\section*{Question: which path belongs in $V_{\mathrm{NL}}$ for the magnetic susceptibility of a Si crystal?}

I want to compute the orbital magnetic susceptibility of crystalline Si with non-local pseudopotentials. In a magnetic field, the kernel $V_{\mathbf R}(\mathbf r,\mathbf r')$ of each atom has to acquire a phase containing the line integral of $\mathbf A$ from $\mathbf r'$ to $\mathbf r$. One prescription takes the straight line. The other, due to Pickard and Mauri, goes from $\mathbf r'$ to the nucleus $\mathbf R$ and then to $\mathbf r$. Both seem to be gauge covariant. So by how much do they differ, does the difference reach the susceptibility, and is there a model small enough to solve by hand that shows it?

\section*{Answer}

The two phases differ by $q\Phi/\hbar$, where $\Phi$ is the magnetic flux through the triangle $(\mathbf r',\mathbf R,\mathbf r)$. The difference does reach the susceptibility. A model with one $s$ and two $p$ functions shows it in closed form: there the straight path multiplies both the Zeeman splitting of the $p$ level and the diamagnetism of the filled $s$ level by the same factor $1-\lambda$, while the path through $\mathbf R$ leaves both as they are in an atom.

\subsection*{Conventions and the triangle flux}

I use SI units and a particle of charge $q$ (for an electron $q=-e$), with kinetic energy $(\mathbf p-q\mathbf A)^2/2m_e$. Spin is left out. The kernel in the field is
\begin{equation}
V^{\mathcal C}_{\mathbf R}(\mathbf r,\mathbf r')=V_{\mathbf R}(\mathbf r,\mathbf r')\,
\exp\!\Big[\frac{iq}{\hbar}\int_{\mathcal C:\,\mathbf r'\to\mathbf r}\mathbf A\cdot d\boldsymbol\ell\Big].
\end{equation}
Under $\mathbf A\to\mathbf A+\nabla\chi$ the exponent gains $iq[\chi(\mathbf r)-\chi(\mathbf r')]/\hbar$ for any path $\mathcal C$. This matches $\psi\to e^{iq\chi/\hbar}\psi$, so gauge covariance does not choose between the paths.

Subtract the straight-line integral from the one through $\mathbf R$. What remains is the circulation of $\mathbf A$ around the closed loop $\mathbf r'\to\mathbf R\to\mathbf r\to\mathbf r'$. By Stokes' theorem, for uniform $\mathbf B$,
\begin{equation}
\theta_{\mathbf R}-\theta_{\rm straight}=\frac{q\Phi}{\hbar},\qquad
\Phi=\tfrac12\,\mathbf B\cdot\big[(\mathbf r-\mathbf R)\times(\mathbf r'-\mathbf R)\big].
\end{equation}
The order of the cross product follows from the direction in which the loop is traversed. If $\mathbf A$ is uniform, $\mathbf B=0$ and the two prescriptions coincide.

Now take the atom-centred gauge $\mathbf A=\tfrac12\mathbf B\times(\mathbf r-\mathbf R)$. Here $\mathbf A$ is perpendicular to every ray from $\mathbf R$, so both legs of the path through $\mathbf R$ contribute zero and $V_{\mathbf R}$ is unchanged. The straight path leaves the phase
\begin{equation}
\theta_{\rm straight}=\frac{q}{2\hbar}\,\mathbf B\cdot\big[(\mathbf r'-\mathbf R)\times(\mathbf r-\mathbf R)\big].
\end{equation}

\subsection*{The smallest model}

Put $\mathbf R=0$ and $\mathbf B=B\hat{\mathbf z}$. One site has a local harmonic potential and one non-local $s$ projector:
\begin{equation}
H_0=\frac{p^2}{2m_e}+\frac{m_e\omega^2r^2}{2}+D\,|s\rangle\langle s|,\qquad
s(\mathbf r)=\frac{e^{-r^2/2a^2}}{\pi^{3/4}a^{3/2}},\qquad a^2=\frac{\hbar}{m_e\omega}.
\end{equation}
Let $\rho^2=x^2+y^2$. The basis consists of $s$ and
\begin{equation}
p_m(\mathbf r)=\frac{x+imy}{\pi^{3/4}a^{5/2}}\,e^{-r^2/2a^2},\qquad m=\pm1 .
\end{equation}
All three are eigenfunctions of $H_0$. The projector shifts $s$ to $\tfrac32\hbar\omega+D$. It gives zero on $p_m$, whose energy is $\tfrac52\hbar\omega$.

In the atom-centred gauge the kinetic energy adds
\begin{equation}
-\frac{qB}{2m_e}L_z+\frac{q^2B^2}{8m_e}\rho^2 ,
\end{equation}
with $\langle\rho^2\rangle_s=a^2$ and $\langle\rho^2\rangle_p=2a^2$.

\textbf{Path through $\mathbf R$.} The projector is unchanged, so the projected energies are
\begin{align}
E_s&=\tfrac32\hbar\omega+D+\frac{q^2B^2a^2}{8m_e},\\
E_m&=\tfrac52\hbar\omega-m\frac{q\hbar B}{2m_e}+\frac{q^2B^2a^2}{4m_e}.
\end{align}

\textbf{Straight path.} The projector kernel becomes
\begin{equation}
D\,s(\mathbf r)s(\mathbf r')\,e^{i\kappa(x'y-y'x)},\qquad \kappa=\frac{qB}{2\hbar}.
\end{equation}
Its matrix elements are Gaussian integrals. With $u=\kappa a^2/2=qBa^2/4\hbar$, the integral over the primed coordinates in the plane is a Fourier transform:
\begin{equation}
\int dx'\,dy'\,(x'+imy')\,e^{-\rho'^2/a^2}e^{i\kappa(x'y-y'x)}
=\pi a^2\,m u\,(x+imy)\,e^{-u^2\rho^2/a^2}.
\end{equation}
Multiply by $(x-imy)e^{-\rho^2/a^2}$ and integrate over the plane, which gives $\pi a^2mu\cdot\pi a^4/(1+u^2)^2$. The two $z$ integrals supply $\pi a^2$, and the normalisation supplies $D/(\pi^3a^8)$. The same steps without the linear factors give the $s$ element. The results are
\begin{equation}
\langle p_m|V^{\rm straight}|p_m\rangle=\frac{m\,D\,u}{(1+u^2)^2},\qquad
\langle s|V^{\rm straight}|s\rangle=\frac{D}{1+u^2}.
\end{equation}
Elements between different $m$ vanish, because the kernel is invariant under rotations about $\mathbf B$. The three-function problem is therefore diagonal and solved for every $B$.

So an $s$ projector, which gives zero on $p$ functions at $B=0$, splits the $p$ level once the straight-line phase is attached. The phase factor carries angular momentum of its own.

\subsection*{One factor for both responses}

Expand in $B$ and define
\begin{equation}
\lambda=\frac{m_eDa^2}{2\hbar^2}=\frac{D}{2\hbar\omega}.
\end{equation}
For the straight path,
\begin{align}
\frac{\partial E_m}{\partial B}\Big|_0&=-m\frac{q\hbar}{2m_e}(1-\lambda),\\
\frac{\partial^2E_s}{\partial B^2}\Big|_0&=\frac{q^2a^2}{4m_e}(1-\lambda).
\end{align}
The path through $\mathbf R$ gives the same expressions with $\lambda$ replaced by zero.

These two coefficients also hold in the full Hilbert space of the site, beyond the three functions:
\begin{itemize}
\item The slope of $E_m$ is a first-order expectation value in an eigenstate of $H_0$, and the perturbation is diagonal in $m$.
\item The curvature of $E_s$ could receive a second-order contribution from the terms linear in $B$. But $L_zs=0$, and the linear part of the straight-line kernel is odd in $\mathbf r'$ and so gives zero on $s$.
\end{itemize}

For the susceptibility, take $n$ independent copies of the site per volume, each with two non-interacting electrons of opposite spin in the $s$ level. With $M=-2n\,\partial E_s/\partial B$ and the convention $\chi=\mu_0\,\partial M/\partial B$ at $B=0$,
\begin{equation}
\chi_{\mathbf R}=-\frac{\mu_0ne^2a^2}{2m_e},\qquad
\chi_{\rm straight}=(1-\lambda)\,\chi_{\mathbf R}.
\end{equation}

\subsection*{Numbers}

I assume a width $a=$ 0.06 nm, a projector strength $D=$ 5 eV and a site density $n=$ 5 × 10²⁸ m$^{-3}$. These are model parameters, so the results belong to the model and are not values for Si. The field is 10 T. Then $\hbar\omega=$ 21.2 eV, which exceeds $D$, so $s$ remains below $p$. The factor is set by $\lambda=$ 0.118.

\begin{center}
\begin{tabular}{lcc}
Quantity & through $\mathbf R$ & straight \\ \hline
Linear shift of $p_{+1}$ (meV) & 0.5788 & 0.5105 \\
$\chi$ (SI, dimensionless) & −3.19 × 10⁻⁶ & −2.81 × 10⁻⁶
\end{tabular}
\end{center}

For a single triangle, take $\mathbf r'=a\hat{\mathbf x}$ and $\mathbf r=a\hat{\mathbf y}$. Then $\Phi=-Ba^2/2$, and for an electron the phase through $\mathbf R$ exceeds the straight-line phase by 2.73 × 10⁻⁵ rad. The relative change $\lambda$ of the response does not contain $B$, because the field-dependent parts of the kinetic energy and of the straight-path projector have the same leading power of $B$ in each response: linear for the splitting of the $p$ level, quadratic for $E_s$.

The plot below shows $\chi$ for both paths against the width $a$, with $D=$ 5 eV and $n=$ 5 × 10²⁸ m$^{-3}$ held fixed. The curves nearly coincide for small $a$ and separate as $a$ grows, because $\lambda$ increases as $a^2$. At the right-hand end the straight-path curve flattens, while the one through $\mathbf R$ keeps growing in magnitude as $a^2$.

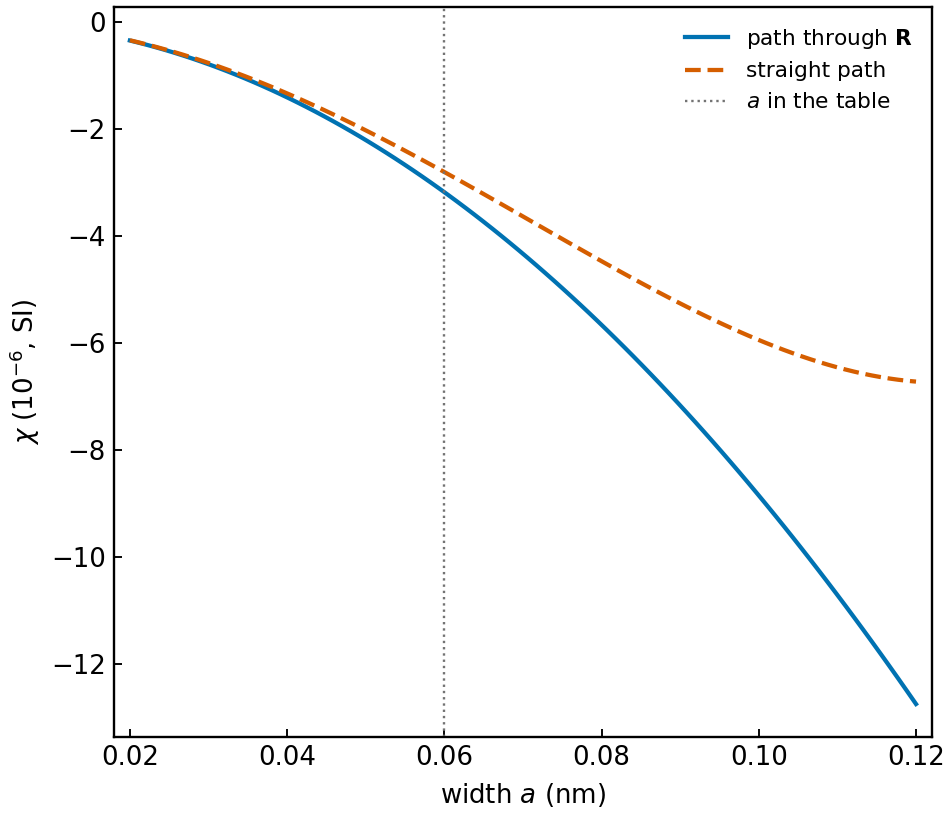

\subsection*{Comparison with the general statement}

\textbf{Why the atom selects the path through $\mathbf R$.} In the atom-centred gauge, the all-electron Hamiltonian of a spherical atom has the linear term $-(q/2m_e)\mathbf B\cdot\mathbf L$, with $\mathbf L=(\mathbf r-\mathbf R)\times\mathbf p$. Let $\phi_i$ and $\tilde\phi_i$ be all-electron and pseudo partial waves that share their angular functions and coincide outside the core radius. Core reconstruction with projectors $\tilde p_i$ adds to $\mathbf L$ the operator
\begin{equation}
\sum_{ij}|\tilde p_i\rangle\big(\langle\phi_i|\mathbf L|\phi_j\rangle-\langle\tilde\phi_i|\mathbf L|\tilde\phi_j\rangle\big)\langle\tilde p_j| .
\end{equation}
Each bracket is an angular matrix element times the difference between the all-electron and pseudo radial overlaps. If norm conservation holds for every pair of partial waves in a channel, the difference is zero. With a reconstruction that does not depend on $B$ in this gauge, the pseudo-Hamiltonian through first order is then the zero-field one, with unchanged $V_{\mathbf R}$, plus $-(q/2m_e)\mathbf B\cdot\mathbf L$. Of the two paths, the one through $\mathbf R$ reproduces this.

\textbf{Why the straight path is not a rescaled Zeeman term.} In the model, the linear part of its kernel is $iD\kappa\,s(\mathbf r)s(\mathbf r')(x'y-y'x)$. It is linear in the components of $\mathbf r'$ and therefore acts on $l=1$ alone. The Zeeman factor is $1-\lambda$ for $p_m$ but 1 for $l=2$ functions, so the total linear term is not proportional to $L_z$.

\textbf{What to use in the crystal.} With many nuclei, one gauge cannot be centred on all of them. With the path through $\mathbf R$ this causes no difficulty, because each kernel is a unitary transform of its zero-field form:
\begin{equation}
V^{B}_{\mathbf R}=U_{\mathbf R}V_{\mathbf R}U_{\mathbf R}^\dagger,\qquad
U_{\mathbf R}(\mathbf r)=\exp\!\Big[\frac{iq}{\hbar}\int_{\mathbf R}^{\mathbf r}\mathbf A\cdot d\boldsymbol\ell\Big],
\end{equation}
with a straight leg from $\mathbf R$ to $\mathbf r$. The spectrum of each $V_{\mathbf R}$ is thus independent of the field. In the model, the straight path changes it: the $p_m$ expectation value, zero at $B=0$, becomes non-zero and takes opposite signs for $m=\pm1$.

For the common gauge $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, the phase of $V^B_{\mathbf R}$ is $(q/2\hbar)\,\mathbf B\cdot[\mathbf R\times(\mathbf r-\mathbf r')]$. The linear term of the crystal Hamiltonian follows as
\begin{equation}
H^{(1)}=-\frac{q}{2m_e}\mathbf B\cdot(\mathbf r\times\mathbf p)
+\frac{iq}{2\hbar}\sum_{\mathbf R}\mathbf B\cdot\big(\mathbf R\times[\mathbf r,V_{\mathbf R}]\big).
\end{equation}
For your Si calculation, the sum runs over the Si nuclei. For a nucleus at the origin its term vanishes, which is the atom-centred result again.